# Why does the mass drop out of the lower magnetophonon of a 2D Wigner crystal?

**Question**

I am modelling an electron crystal at low Landau-level filling in a two-dimensional channel, with Bernal bilayer graphene in mind. At zero field its longitudinal and transverse phonon frequencies $\omega_L$ and $\omega_T$ both scale with the mass as $m^{-1/2}$. In a perpendicular field $B$ the lower mode is supposed to go as $q^{3/2}/B$, with no mass in it. What is the smallest model in which this can be worked out, and under what condition does the mass disappear?

**Answer**

Two coordinates are enough: the amplitudes of one longitudinal and one transverse wave of the same wavenumber. The Lorentz force couples them but leaves the product of their frequencies unchanged. That product is proportional to $1/m$, and so is the cyclotron frequency. When the upper mode approaches the cyclotron frequency, the lower one approaches the ratio of these two quantities, and the mass cancels.

## The two-mode model

Use SI units. Electrons of charge $-e$, with a parabolic band of mass $m$, form a crystal of areal density $n$ in the plane $z=0$. They are neutralised by a rigid uniform background and embedded in a medium of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. The field is $B\hat{\mathbf z}$ with $B>0$, and there is no gate, disorder or damping.

Treat the crystal as a continuum with a shear modulus $\mu>0$, which is held fixed when $m$ or $B$ is varied. Keep a single standing wave of displacement,

$$\mathbf u=\sqrt2\,\bigl[X(t)\,\hat{\mathbf x}+Y(t)\,\hat{\mathbf y}\bigr]\cos qx ,$$

and work to second order in $X$ and $Y$. Averaged over a wavelength, the kinetic energy per electron is $\tfrac12m(\dot X^2+\dot Y^2)$. The model takes the potential energy to be the Coulomb energy of the longitudinal wave plus the shear energy of the transverse wave.

**Longitudinal stiffness.** The amplitude $X$ changes the density by $\delta n=-n\,\partial_xu_x=\sqrt2\,nqX\sin qx$. The resulting potential is

$$\phi=-\frac{e\,\delta n}{2\varepsilon q}\,e^{-q|z|},$$

which solves Laplace's equation off the plane and satisfies Gauss's law across it. The energy per area is $-\tfrac12e\,\delta n\,\phi$ at $z=0$. Averaging and dividing by $n$ gives $\tfrac12k_LX^2$ per electron.

**Transverse stiffness.** The amplitude $Y$ leaves the density unchanged and costs $\tfrac12\mu(\partial_xu_y)^2$ per area, or $\tfrac12k_TY^2$ per electron on average.

The two spring constants are

$$k_L=m\omega_L^2=\frac{ne^2q}{2\varepsilon},\qquad k_T=m\omega_T^2=\frac{\mu q^2}{n}. \tag{1}$$

Neither contains the mass. The Lorentz force $-e\,\dot{\mathbf u}\times B\hat{\mathbf z}$ has the same profile $\cos qx$ as the displacement, so the equations of motion close on the two amplitudes:

$$m\ddot X=-k_LX-eB\dot Y,\qquad m\ddot Y=-k_TY+eB\dot X. \tag{2}$$

## Solution in closed form

Put $\omega_c=eB/m$ and let both amplitudes vary as $e^{-i\omega t}$. Then

$$\begin{pmatrix}\omega_L^2-\omega^2&-i\omega\omega_c\\ i\omega\omega_c&\omega_T^2-\omega^2\end{pmatrix}\begin{pmatrix}X\\Y\end{pmatrix}=0 .$$

The determinant vanishes when

$$\omega^4-(\omega_c^2+\omega_L^2+\omega_T^2)\,\omega^2+\omega_L^2\omega_T^2=0 .$$

Call the positive roots $\omega_+\ge\omega_-$. The coefficients of this quadratic in $\omega^2$ give the sum and product of its roots:

$$\omega_+^2+\omega_-^2=\omega_c^2+\omega_L^2+\omega_T^2,\qquad \omega_+\omega_-=\omega_L\omega_T. \tag{3}$$

The field is absent from the product because the Lorentz terms carry a factor $\omega$ and cannot enter the constant term of the determinant.

Adding and subtracting twice the product yields $(\omega_+\pm\omega_-)^2=\omega_c^2+(\omega_L\pm\omega_T)^2$, so

$$\omega_\pm=\tfrac12\left[\sqrt{\omega_c^2+(\omega_L+\omega_T)^2}\pm\sqrt{\omega_c^2+(\omega_L-\omega_T)^2}\right]. \tag{4}$$

As $B\to0$ these reduce to the larger and the smaller of $\omega_L$ and $\omega_T$.

## When the mass cancels

Define the frequency

$$\omega_0=\frac{\omega_L\omega_T}{\omega_c}=\frac{\sqrt{k_Lk_T}}{eB}=\sqrt{\frac{\mu}{2\varepsilon}}\;\frac{q^{3/2}}{B}. \tag{5}$$

It is independent of $m$, and the product rule says that $\omega_-/\omega_0=\omega_c/\omega_+$. Each square root in (4) is at least $\omega_c$, so $\omega_+\ge\omega_c$. The sum rule gives $\omega_+^2\le\omega_c^2+\omega_L^2+\omega_T^2$. Together they confine the lower mode:

$$\frac1{\sqrt{1+s}}\le\frac{\omega_-}{\omega_0}\le1,\qquad s=\frac{\omega_L^2+\omega_T^2}{\omega_c^2}=\frac{m\,(k_L+k_T)}{e^2B^2}. \tag{6}$$

Since $(1+s)^{-1/2}\ge1-s/2$, the lower mode falls short of $\omega_0$ by a fraction of at most $s/2$. **The condition you asked for is $s\ll1$.** It is reached by raising the field, by lowering the mass, or by taking $q\to0$ at any fixed $B>0$.

The motion in this limit follows from setting $m=0$ in (2):

$$eB\,\dot X=k_TY,\qquad eB\,\dot Y=-k_LX .$$

The Lorentz force now balances the restoring force, so a displacement along one axis drives a drift along the other. A solution is

$$X=X_0\cos\omega_0t,\qquad Y=-\sqrt{k_L/k_T}\;X_0\sin\omega_0t .$$

Each cycle passes through both compression and shear, and its frequency contains the geometric mean of the two stiffnesses. With $k_L\propto q$ and $k_T\propto q^2$, that mean supplies the exponent $3/2$.

## Numbers

For a model channel, assume a mass of 0.04 electron masses and a relative permittivity of 4. Write the shear modulus as $\mu=\eta\,e^2n^{3/2}/(4\pi\varepsilon)$, with an assumed coefficient $\eta$ = 0.25. The results below belong to this model and are not data on bilayer graphene.

Take $n$ = 2 × 10¹⁰ cm⁻², $B$ = 5 T and $q$ = 0.005 nm⁻¹. The filling factor is $\nu=nh/(eB)$ = 0.165, and $\mu$ = 4.08 × 10⁻⁸ N/m. A triangular lattice of this density has the spacing $a=[2/(\sqrt3\,n)]^{1/2}$ = 76.0 nm, so $qa$ = 0.38.

The three input energies are $\hbar\omega_c$ = 14.5 meV, $\hbar\omega_L$ = 2.08 meV and $\hbar\omega_T$ = 0.246 meV. In the massless limit the orbit is an ellipse whose transverse axis is $\sqrt{k_L/k_T}$ = 8.43 times its longitudinal axis.

The table evaluates (4), (5) and (6) for this reference case and with one parameter changed at a time. Energies are in meV.

| Case | $\hbar\omega_T$ | $\hbar\omega_+$ | $\hbar\omega_-$ | $\hbar\omega_0$ | $s$ | $\omega_-/\omega_0$ |
|---|---|---|---|---|---|---|
| reference | 0.246 | 14.6 | 0.0350 | 0.0353 | 0.0209 | 0.990 |
| $m/4$ | 0.492 | 58.0 | 0.0352 | 0.0353 | 0.00522 | 0.997 |
| $4m$ | 0.123 | 3.77 | 0.0339 | 0.0353 | 0.0835 | 0.961 |
| $16m$ | 0.0616 | 1.04 | 0.0306 | 0.0353 | 0.334 | 0.866 |
| $q/4$ | 0.0616 | 14.5 | 0.00440 | 0.00441 | 0.00516 | 0.997 |
| $2B$ | 0.246 | 29.0 | 0.0176 | 0.0177 | 0.00522 | 0.997 |

Between the rows $m/4$ and $16m$, the zero-field frequency $\omega_T$ drops by a factor of 8 and $\omega_+$ by a factor of 55.6, while $\omega_-$ drops by 13 percent. Dividing $q$ by 4 divides $\omega_-$ by 7.94, against $4^{3/2}=8$ from (5). Doubling $B$ divides it by 1.98, against 2.

The lower mode stays on the plateau $\hbar\omega_0$ = 0.0353 meV as long as $s\ll1$, although both zero-field frequencies fall as $m^{-1/2}$. The figure shows this by plotting (4) against the mass at $B$ = 5 T and $q$ = 0.005 nm⁻¹, with $n$, $\varepsilon$ and $\mu$ held at their reference values. The mass returns around $s=1$, at 1.9 electron masses, and for much heavier particles $\omega_-$ approaches $\omega_T$ while $\omega_+$ approaches $\omega_L$.

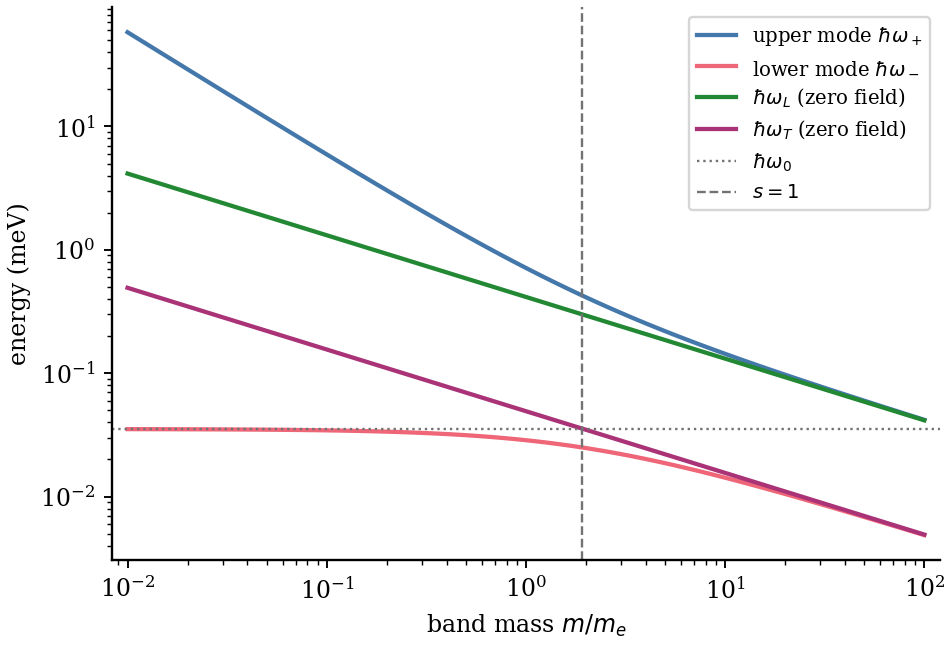

## Comparison with the general statement

Now replace the continuum by any Bravais lattice with one electron per cell and a central pair potential $V$. In the harmonic approximation, pairing the neighbours at $\mathbf R$ and $-\mathbf R$ shows that a wave of wavevector $\mathbf q$ feels the restoring force $-\Phi\,\mathbf u$, where

$$\Phi_{\alpha\beta}(\mathbf q)=\sum_{\mathbf R\ne0}(1-\cos\mathbf q\cdot\mathbf R)\,\partial_\alpha\partial_\beta V(\mathbf R).$$

This is a real symmetric $2\times2$ matrix. Take the crystal to be stable, so that both eigenvalues are positive at the chosen $\mathbf q$.

A rotation in the plane diagonalises $\Phi$ and leaves the form of the Lorentz force unchanged. At each wavevector the lattice therefore obeys (2), with the eigenvalues of $\Phi$ in place of $k_L$ and $k_T$. Hence

$$\omega_+^2+\omega_-^2=\omega_c^2+\frac{\operatorname{tr}\Phi}{m},\qquad \omega_+\omega_-=\frac{\sqrt{\det\Phi}}{m},\qquad \omega_0=\frac{\sqrt{\det\Phi}}{eB}.$$

The three parts of the result thus rest on different premises:

1. **The sum and product rules** hold at any field, given a parabolic band and harmonic forces.
2. **The mass cancels** from the lower mode when, in addition, $m\operatorname{tr}\Phi\ll e^2B^2$ and $\Phi$ is independent of $m$.
3. **The exponent $3/2$** requires $\det\Phi\propto q^3$, which (1) provides through an unscreened Coulomb interaction and a nonzero shear modulus.

Two changes to the model separate the last premise from the others. A local longitudinal modulus $C$ adds $Cq^2/n$ to $k_L$. This multiplies $\omega_0$ by $[1+2\varepsilon Cq/(n^2e^2)]^{1/2}$, which tends to 1 as $q\to0$ and preserves the exponent.

An ideal metal gate at a distance $d$ instead adds an opposite image charge at $2d$, which multiplies $k_L$ by $1-e^{-2qd}$. For $qd\ll1$ both stiffnesses are then proportional to $q^2$, and

$$\omega_0\simeq\sqrt{\frac{\mu d}{\varepsilon}}\;\frac{q^2}{B}.$$

The exponent changes to 2, while the factor $1/B$ and the independence of the mass remain.